# Breakdown of the second cumulant for random telegraph noise

## The model

**Student:** A trap at the Si/SiO₂ interface fills and empties at random, so the resonance of a nearby donor spin jumps between two frequencies. I want to get the decay of the spin coherence from the correlation function of these jumps. Why should that not be enough?

**Lecturer:** We can calculate the coherence in closed form and see what the correlation function misses. Take three premises.

1. The spin is a two-level system with the Hamiltonian $H(t)=\tfrac{\hbar}{2}[\omega_0+\beta(t)]\sigma_z$. Here $\omega_0$ is the mean angular frequency of the resonance, $\beta(t)$ is the shift caused by the trap, and $\sigma_z$ has the eigenvalues $+1$ and $-1$ in the states $\uparrow$ and $\downarrow$.
2. The shift is a classical Markov process with the two values $+v$ and $-v$. In a short time $dt$ it flips with probability $g\,dt$, whatever its present value, its past and the state of the spin. Both $v$ and $g$ are positive constants.
3. At $t=0$ the two values are equally probable, and the spin is prepared independently of them. It then evolves under $H(t)$ without pulses.

Angular brackets will denote the average over all histories of $\beta$.

**Student:** The Hamiltonian depends on time. Don't we need the whole Magnus series before we can average anything?

**Lecturer:** Write the propagator of one history as the exponential of that series. Its first term is $-(i/\hbar)\int_0^t H\,dt'$. Each later term is an integral of nested commutators of $H$ at different times, and these vanish because every $H(t)$ is a multiple of $\sigma_z$. Hence

$$U(t)=\exp\left\{-\tfrac{i}{2}\,[\omega_0t+\varphi(t)]\,\sigma_z\right\},\qquad \varphi(t)=\int_0^t\beta(t')\,dt'. \tag{1}$$

In $U\rho(0)U^\dagger$ the populations are unchanged, and the off-diagonal element acquires the factor $e^{-i\omega_0t-i\varphi}$. The averaged density matrix therefore has

$$\rho_{\uparrow\downarrow}(t)=\rho_{\uparrow\downarrow}(0)\,e^{-i\omega_0t}\,W(t),\qquad W(t)=\left\langle e^{-i\varphi(t)}\right\rangle. \tag{2}$$

The function $W$ is the coherence we want.

**Student:** If the Magnus series stops at its first term, what is left to break down?

**Lecturer:** The step from an average of exponentials to a single exponential. It takes a second series, which defines the cumulants $\kappa_n$ of the phase:

$$\ln W=\sum_{n=1}^\infty\frac{(-i)^n}{n!}\,\kappa_n=-\frac{\kappa_2}{2}+\frac{\kappa_4}{24}-\dots \tag{3}$$

A history and its negative are equally probable, so the odd moments and odd cumulants vanish and $W$ is real. Expanding the logarithm of $W=1-\langle\varphi^2\rangle/2+\langle\varphi^4\rangle/24-\dots$ gives

$$\kappa_2=\langle\varphi^2\rangle,\qquad \kappa_4=\langle\varphi^4\rangle-3\langle\varphi^2\rangle^2.$$

Since $\varphi$ is proportional to $v$, $\kappa_n$ is proportional to $v^n$. Equation (3) is thus the Taylor series of $\ln W$ in $v$ at fixed $g$ and $t$. I shall call its first two truncations

$$W_2=e^{-\kappa_2/2},\qquad W_4=e^{-\kappa_2/2+\kappa_4/24}.$$

Your proposal is $W_2$. A Gaussian variable has no cumulants beyond the second, so $W_2$ is the coherence for Gaussian noise with the same correlation function as the trap.

## The second cumulant

**Student:** Then let me have that correlation function. I expect $v^2e^{-g|\tau|}$ for a time separation $\tau$.

**Lecturer:** The rate is twice that. Let $p(\tau)$ be the probability that $\beta$ has the same value as it had a time $\tau\ge0$ earlier. Flips remove probability from that value and also return it:

$$\frac{dp}{d\tau}=-gp+g(1-p),\qquad p(0)=1,\qquad p(\tau)=\tfrac12\left(1+e^{-2g\tau}\right).$$

Given the history up to time $t$, the mean of $\beta(t+\tau)$ is therefore

$$[p-(1-p)]\,\beta(t)=e^{-2g\tau}\beta(t). \tag{4}$$

Multiply by $\beta(t)$, use $\beta^2=v^2$ and average:

$$\langle\beta(t_1)\beta(t_2)\rangle=v^2e^{-2g|t_1-t_2|}. \tag{5}$$

The variance of the phase is the integral of (5) over the square $0\le t_1,t_2\le t$. The two orderings of the times contribute equally, and at fixed separation $\tau$ the earlier time runs over an interval of length $t-\tau$. So

$$\kappa_2=2v^2\int_0^t(t-\tau)\,e^{-2g\tau}\,d\tau=\frac{v^2}{2g^2}\left(2gt-1+e^{-2gt}\right). \tag{6}$$

For $gt\ll1$ this tends to $v^2t^2$, and $W_2$ starts as $e^{-v^2t^2/2}$. For $gt\gg1$ it grows as $v^2t/g$, and $W_2$ decays exponentially at the rate

$$\Gamma_2=\frac{v^2}{2g}. \tag{7}$$

**Student:** So faster switching gives slower decay, because the phase reverses its direction before it has grown far. I see nothing wrong with that.

**Lecturer:** Then let $g$ become small at fixed $v$. Equation (7) has the long-time rate grow without bound as the trap comes to rest. At $g=0$, however, the phase is $\pm vt$ with equal probabilities, so $W=\cos vt$, which does not decay and which changes sign. No exponential of a real number, $W_2$ included, can be negative.

## The fourth cumulant

**Student:** That may just call for one more term. How large is $\kappa_4$?

**Lecturer:** Abbreviate $\beta_j=\beta(t_j)$ and order four times as $t_1\ge t_2\ge t_3\ge t_4$, with the gaps

$$a=t_1-t_2,\qquad b=t_2-t_3,\qquad c=t_3-t_4.$$

Condition on the history up to $t_2$. By (4), $\beta_1$ may be replaced by $e^{-2ga}\beta_2$. The product $\beta_2^2=v^2$ is not random, and what remains is the pair average (5):

$$\langle\beta_1\beta_2\beta_3\beta_4\rangle=v^2e^{-2ga}\langle\beta_3\beta_4\rangle=v^4e^{-2g(a+c)}.$$

By its definition, $\kappa_4$ is the fourfold time integral of

$$C_4=\langle\beta_1\beta_2\beta_3\beta_4\rangle-\langle\beta_1\beta_2\rangle\langle\beta_3\beta_4\rangle-\langle\beta_1\beta_3\rangle\langle\beta_2\beta_4\rangle-\langle\beta_1\beta_4\rangle\langle\beta_2\beta_3\rangle.$$

The first pairing cancels the four-point average. In the second the two separations are $a+b$ and $b+c$, and in the third they are $a+b+c$ and $b$. Both add up to $a+2b+c$, so

$$C_4=-2v^4e^{-2g(a+2b+c)}. \tag{8}$$

**Student:** But that holds for one ordering, and the integral runs over all of them.

**Lecturer:** The definition of $C_4$ is symmetric in the four times, so the $4!=24$ orderings contribute equally. At fixed gaps the earliest time runs over an interval of length $t-a-b-c$. The integrand depends on $a$ and $c$ through their sum $u=a+c$, which turns $da\,dc$ into $u\,du$:

$$\kappa_4=-48v^4\int_0^t du\;u\,e^{-2gu}\int_0^{t-u}db\;(t-u-b)\,e^{-4gb}.$$

The inner integral has the form we met in (6), with $2g$ replaced by $4g$. Inserting it leaves

$$\kappa_4=-\frac{3v^4}{g^2}\int_0^t u\,e^{-2gu}\left[4g(t-u)-1+e^{-4g(t-u)}\right]du.$$

Each term is a polynomial times an exponential, and integration by parts gives

$$\kappa_4=-\frac{3v^4}{4g^4}\left[4gt-5+(8gt+4)\,e^{-2gt}+e^{-4gt}\right]. \tag{9}$$

For $gt\ll1$ this tends to $-2v^4t^4$. For $gt\gg1$ it grows as $-3v^4t/g^3$, so the term $\kappa_4/24$ in (3) adds to the decay rate the amount

$$\Gamma_4=\frac{v^4}{8g^3}. \tag{10}$$

**Student:** I object. After many flips the phase is a sum of many short contributions, and the central limit theorem should make it Gaussian. How can a correction survive at long times?

**Lecturer:** That theorem concerns the scaled phase $\varphi/\sqrt{\kappa_2}$. Its fourth cumulant is $\kappa_4/\kappa_2^2$, which by (6) and (9) falls off as $-3/(gt)$, in agreement with your argument. But $W$ is the characteristic function of the scaled phase at the argument $\sqrt{\kappa_2}$, and this argument grows with time. In $\ln W$ the scaled cumulant is multiplied by $\kappa_2^2$ again. Both terms of the exponent grow in proportion to $t$, and their ratio tends to

$$\frac{\Gamma_4}{\Gamma_2}=\frac{v^2}{4g^2}.$$

Waiting does not reduce this ratio. The expansion parameter is $r=v/g$, the phase gathered during the mean time $1/g$ between flips.

## The coherence in closed form

**Student:** Then I would need the sixth cumulant, and the eighth, to know whether I may stop.

**Lecturer:** We can avoid them by keeping track of the trap. Split the average (2) according to the present value of the shift. Let $w_+(t)$ be the average of a quantity that equals $e^{-i\varphi(t)}$ if $\beta(t)=+v$ and zero otherwise, and define $w_-(t)$ in the same way for $-v$. Then $W=w_++w_-$, and premise 3 gives $w_\pm(0)=\tfrac12$.

A history that ends at $+v$ at time $t+dt$ either stayed there and gained the phase $v\,dt$, or arrived from $-v$. By premise 2 the probability of a flip is independent of the phase already gathered. To first order in $dt$,

$$w_+(t+dt)=(1-g\,dt)(1-iv\,dt)\,w_+(t)+g\,dt\;w_-(t).$$

The equation for $w_-$ follows by exchanging the labels and reversing the sign of $v$. Together they read

$$\frac{d}{dt}\begin{pmatrix}w_+\\w_-\end{pmatrix}=(-g\,\mathbb 1+N)\begin{pmatrix}w_+\\w_-\end{pmatrix},\qquad N=\begin{pmatrix}-iv&g\\g&iv\end{pmatrix}. \tag{11}$$

This generator is constant in time. Multiplying out gives

$$N^2=\mu^2\,\mathbb 1,\qquad \mu=\sqrt{g^2-v^2}.$$

The even and odd powers in the exponential series can thus be summed separately:

$$e^{Nt}=\mathbb 1\cosh\mu t+N\,\frac{\sinh\mu t}{\mu}.$$

Apply this to the initial vector, on which $N$ produces the components $(g\mp iv)/2$:

$$w_\pm(t)=\tfrac12\,e^{-gt}\left[\cosh\mu t+\frac{g\mp iv}{\mu}\sinh\mu t\right]. \tag{12}$$

The sum of the two is the result:

$$\boxed{W(t)=e^{-gt}\left[\cosh\mu t+\frac{g}{\mu}\sinh\mu t\right]} \tag{13}$$

Under the three premises it holds for all $v$, $g$ and $t\ge0$.

**Student:** You divide by $\mu$, which vanishes at $v=g$ and is imaginary beyond. And which sign of the root do you mean?

**Lecturer:** Both $\cosh\mu t$ and $\sinh(\mu t)/\mu$ are power series in $\mu^2$, so the sign does not matter and $\mu=0$ is a regular point. There are three cases.

For $v<g$ take $\mu$ positive. Then $W$ is positive, and it is a combination of two exponentials with the rates $g-\mu$ and $g+\mu$.

For $v=g$ the two rates merge. The matrix $N$ is nonzero while its square vanishes, so it cannot be diagonalised, and

$$W=(1+gt)\,e^{-gt}.$$

For $v>g$ put $\mu=i\Omega$:

$$W=e^{-gt}\left[\cos\Omega t+\frac{g}{\Omega}\sin\Omega t\right],\qquad \Omega=\sqrt{v^2-g^2}. \tag{14}$$

The coherence now oscillates inside an envelope that decays at the rate $g$, whatever the value of $v$. As $g\to0$ we recover $\cos vt$.

## The series for the decay rate

**Student:** Equation (13) looks nothing like the cumulants. Where have (7) and (10) gone?

**Lecturer:** For $v<g$, write the hyperbolic functions as exponentials, factor out the slower one and take the logarithm:

$$\ln W=-(g-\mu)\,t+\ln\frac{g+\mu}{2\mu}+\ln\left[1-\frac{g-\mu}{g+\mu}\,e^{-2\mu t}\right]. \tag{15}$$

The second term is constant in time and the third dies away. The long-time decay rate is therefore $\Gamma=g-\mu=g\left(1-\sqrt{1-r^2}\right)$, and the binomial series gives

$$\boxed{\Gamma=g-\mu=\frac{v^2}{2g}+\frac{v^4}{8g^3}+\frac{v^6}{16g^5}+\dots} \tag{16}$$

The first term is the Gaussian rate (7). The second is the fourth-cumulant rate (10).

**Student:** Earlier you expanded in $v$ and then let $t$ grow. Now you have done it the other way round. Why may the limits be exchanged?

**Lecturer:** Let $v$ be complex, in a closed disc about zero with a radius smaller than $g$. There the real part of $\mu$ has a positive lower bound, and $|g-\mu|<|g+\mu|$. The last term of (15) is then analytic in the disc and tends to zero uniformly as $t\to\infty$. By Cauchy's formula each of its Taylor coefficients tends to zero too. So at every order in $v$, the part of the cumulant term that grows with $t$ is the corresponding term of $-\Gamma t$.

The constant term supplies a check. It expands as

$$\ln\frac{g+\mu}{2\mu}=\frac{r^2}{4}+\frac{5r^4}{32}+\dots,$$

and these are the constants in $-\kappa_2/2$ and $\kappa_4/24$ according to (6) and (9).

**Student:** How wrong am I, then, if I keep $\Gamma_2$ and drop the rest?

**Lecturer:** Square the relation $\mu=g-\Gamma$ to get $2g\Gamma=v^2+\Gamma^2$. Division by $2g\Gamma$ gives

$$\frac{\Gamma-\Gamma_2}{\Gamma}=\frac{\Gamma}{2g}=\frac{1-\sqrt{1-r^2}}{2},\qquad r\le1. \tag{17}$$

The Gaussian rate is too small, by the fraction $r^2/4$ at small $r$ and by one half at $r=1$. For $r>1$ you must compare it with the envelope rate $g$. The ratio is $\Gamma_2/g=r^2/2$, which grows without bound.

**Student:** With enough terms I should be able to repair that.

**Lecturer:** Look at the general term. With $B_n=4^{-n}\binom{2n}{n}$, the binomial series reads

$$\Gamma=g\sum_{n=1}^\infty c_n\,r^{2n},\qquad c_n=\frac{B_n}{2n-1},\qquad \frac{c_{n+1}}{c_n}=\frac{2n-1}{2n+2}.$$

The ratio of successive terms tends to $r^2$. The series converges for $r<1$, and for $r>1$ its positive terms eventually grow without bound. At $r=1$ use $c_n=B_{n-1}-B_n$: the first $n$ terms telescope to $1-B_n$, and Stirling's formula gives $B_n\sim1/\sqrt{\pi n}$. The series therefore still reaches $\Gamma=g$ at $v=g$, and it diverges for every larger $v$. Its radius is set by the branch point of $\mu$, where the two eigenvalues $-g\pm\mu$ of the generator in (11) meet.

## The breakdown at finite time

**Student:** Now you contradict yourself. You said that $\mu=0$ is a regular point of $W$. At a finite time there is no branch point at $v=g$, so why should the cumulant series care about it?

**Lecturer:** At finite time its radius is set by something else. Since $|\varphi|\le|v|t$, the function $W$ is entire in $v$ and equals 1 at $v=0$. Its logarithm is analytic in every disc about the origin that contains no zero of $W$. The Taylor series of the logarithm cannot converge in a larger disc, because its exponential would there equal $W$ and would have no zero. The radius of convergence of (3), which I call $v_c(t)$, is thus the distance to the nearest zero of $W$ in the complex $v$ plane.

**Student:** Then the real axis is not enough. There could be complex zeros close to the origin.

**Lecturer:** We can exclude them. For complex $v$ keep $\Omega^2=v^2-g^2$, and define

$$f(s)=\frac{\sin\Omega s}{\Omega},\qquad 0\le s\le t,$$

with $f(s)=s$ if $\Omega=0$. This function obeys $f''=-\Omega^2f$ and $f(0)=0$. By (14), $W(t)=e^{-gt}[f'(t)+gf(t)]$, so a zero of $W$ means $f'(t)=-gf(t)$. Multiply the differential equation by the complex conjugate of $f$, integrate by parts and insert both boundary values:

$$\Omega^2\int_0^t|f|^2\,ds=\int_0^t|f'|^2\,ds+g\,|f(t)|^2. \tag{18}$$

The integral on the left and the whole right side are real and positive. So $\Omega^2$ is real and positive at every zero, which means that every zero lies on the real $v$ axis with $|v|>g$.

For such $v$ the bracket in (14) vanishes when $\tan\Omega t=-\Omega/g$, that is, at the times

$$T_j(v)=\frac{j\pi-\arctan(\Omega/g)}{\Omega},\qquad j=1,2,\dots \tag{19}$$

As $v$ increases from $g$, the numerator falls and the denominator rises, so each $T_j$ decreases steadily from infinity to zero. At a given $t$ there is thus one positive zero for each $j$. The smallest belongs to $j=1$, because $T_1$ lies below all the other $T_j$. The radius follows from

$$T_1(v_c)=t. \tag{20}$$

It exceeds $g$ at every finite time and decreases towards $g$ as $t\to\infty$. That is how the long-time series comes to have the radius $g$.

**Student:** So even for a slow trap the cumulant series converges for a while?

**Lecturer:** Yes. For $v\le g$ we have $v<v_c(t)$, and the series converges at every time. For $v>g$ it converges when $t<T_1(v)$ and diverges when $t>T_1(v)$. At $T_1$ the coherence passes through zero and its logarithm is singular.

**Student:** But once the coherence is zero, the phase information is gone. How can it come back with the opposite sign?

**Lecturer:** The sum $w_++w_-$ vanishes, but its two parts do not. From (19), $\sin\Omega T_1=\Omega/v$, and (12) then gives

$$w_\pm(T_1)=\mp\tfrac{i}{2}\,e^{-gT_1}.$$

The two groups of histories have opposite phases at that moment, and they go on precessing at different frequencies. Adding the two rows of (11) gives

$$\frac{dW}{dt}=-iv\,(w_+-w_-)=-\frac{v^2}{\Omega}\,e^{-gt}\sin\Omega t.$$

The slope at $T_1$ is $-v\,e^{-gT_1}$, so $W$ crosses zero and continues to its first minimum:

$$t_m=\frac{\pi}{\Omega},\qquad W(t_m)=-e^{-\pi g/\Omega}. \tag{21}$$

Suppose you describe the spin alone by an effective equation $dW/dt=-\gamma(t)\,W$. Then $\gamma=-d\ln W/dt$ is the quantity that the cumulants expand, and it has a pole at $T_1$. The generator in (11), which retains the state of the trap, stays finite.

## A donor below a trap

**Student:** Show me that one trap can put a donor on either side of $v=g$.

**Lecturer:** Model the interface as a plane between two uniform dielectric half-spaces, without free carriers or electrodes. For the silicon side I take the static dielectric constant $\varepsilon_{\rm Si}$ = 11.7, a compiled value for 300 K (Ioffe Institute). For the oxide I assume $\varepsilon_{\rm ox}$ = 4. The trap is a point on the plane, and its charge changes by one elementary charge $e$.

A radial field of equal strength in both media meets the boundary conditions: its tangential component is continuous, and its normal component vanishes on the plane. Gauss's law on a sphere of radius $R$, half of which lies in each medium, fixes the change $E$ of the field strength through

$$2\pi R^2\varepsilon_0(\varepsilon_{\rm Si}+\varepsilon_{\rm ox})\,E=e.$$

For a donor at depth $d$ and lateral distance $\ell$, the component normal to the interface is the fraction $d/R$ of this. It jumps by

$$\Delta E=\frac{e\,d}{2\pi\varepsilon_0(\varepsilon_{\rm Si}+\varepsilon_{\rm ox})\,(d^2+\ell^2)^{3/2}}.$$

Let the resonance frequency, in cycles per second, depend linearly on this component with a Stark slope $k$. The two angular frequencies are $2v$ apart, so $2v=2\pi k\,\Delta E$.

I assume $d$ = 30 nm, $\ell$ = 40 nm and $k$ = 0.5 Hz per V/m. Then $\Delta E$ = 4.40 × 10⁴ V/m, the two resonances are 22.0 kHz apart, and $v$ = 69.2 ms⁻¹. Now give the trap three assumed switching rates $g$. All the results belong to this model. The last column is the long-time rate from (13), which is $g-\mu$ for $v<g$ and the envelope rate $g$ for $v>g$.

| $g$ (ms⁻¹) | $v/g$ | $\Gamma_2$ (ms⁻¹) | $\Gamma_2+\Gamma_4$ (ms⁻¹) | Rate from (13) (ms⁻¹) |
|---|---|---|---|---|
| 1000 | 0.0692 | 2.391 | 2.394 | 2.394 |
| 100 | 0.692 | 23.9 | 26.8 | 27.8 |
| 10 | 6.92 | 239 | 3100 | 10 |

For the fastest trap the Gaussian rate falls short by 0.12 percent. For the middle one it falls short by 13.9 percent, and the fourth cumulant reduces the deficit to 3.6 percent. For the slowest it is too large by a factor of 23.9, and the fourth cumulant makes it worse.

**Student:** The last row compares long-time rates, but for that trap the series converges up to $T_1$. Compare the functions themselves.

**Lecturer:** For the slowest trap $\Omega$ = 68.4 ms⁻¹. Equations (6), (9), (14) and (19) to (21) give:

| Time | $t$ (µs) | $v_c(t)/v$ | $W$ | $W_2$ | $W_4$ |
|---|---|---|---|---|---|
| $T_1/2$ | 12.5 | 1.90 | 0.674 | 0.707 | 0.680 |
| $T_1$ | 25.1 | 1 | 0 | 0.278 | 0.167 |
| $t_m$ | 45.9 | 0.591 | −0.632 | 0.0225 | 3.30 × 10⁻⁴ |

At $T_1/2$ the coupling lies inside the radius of convergence, and the fourth cumulant improves on the second. At $T_1$ the coherence is zero, while the Gaussian formula still gives 0.278. At $t_m$ the coupling lies outside the radius. The coherence has returned with reversed sign and magnitude 0.632, whereas $W_2$ and $W_4$ are both positive and smaller in magnitude. Every truncation of (3) is the exponential of a real number, so no finite number of cumulants reproduces this negative value.

The time $t$ runs continuously in the plot, which follows $W$, $W_2$ and $W_4$ for the slowest trap, with $g$ = 10 ms⁻¹ and $v$ = 69.2 ms⁻¹ held fixed. The three curves start together, but $W$ crosses zero at $T_1$ = 25.1 µs, where the cumulant series ceases to converge. Beyond that time both truncations die away without changing sign, while the exact coherence reaches its minimum at $t_m$ and goes on oscillating inside an envelope that decays at the rate $g$.

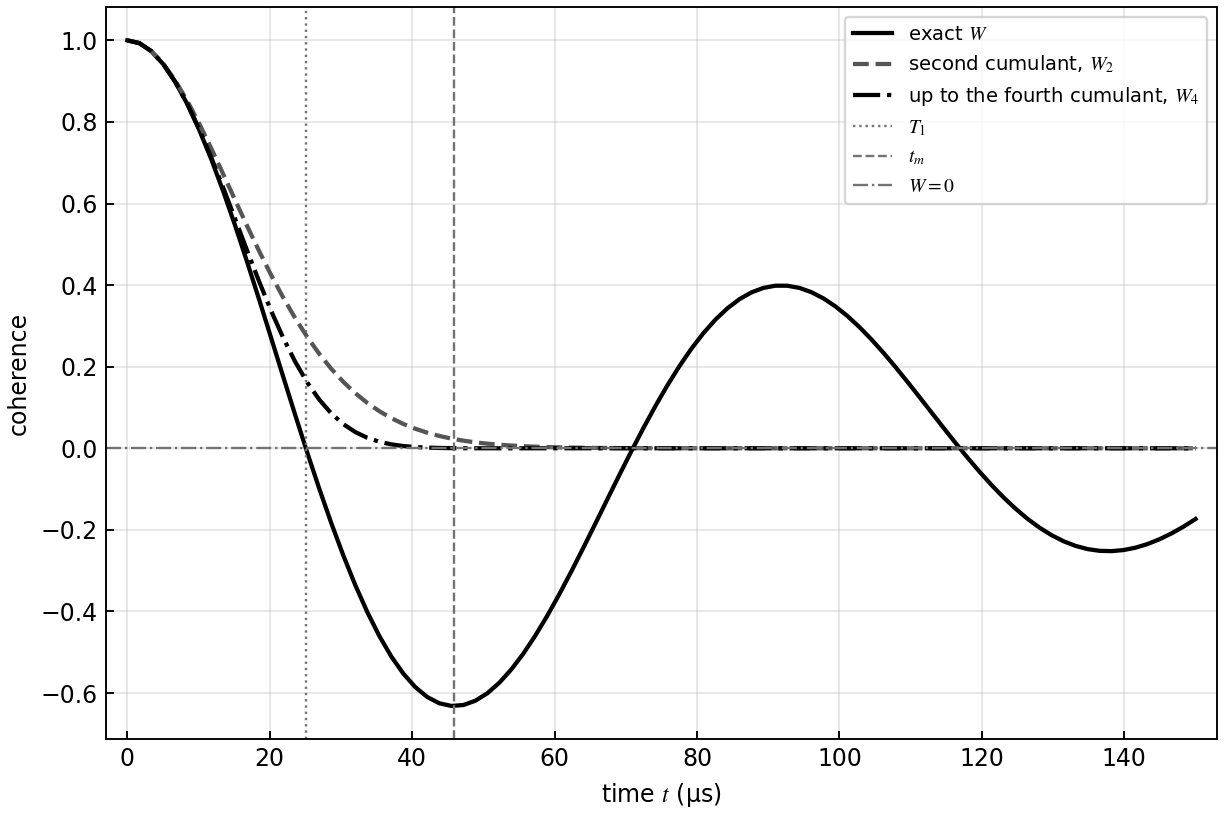

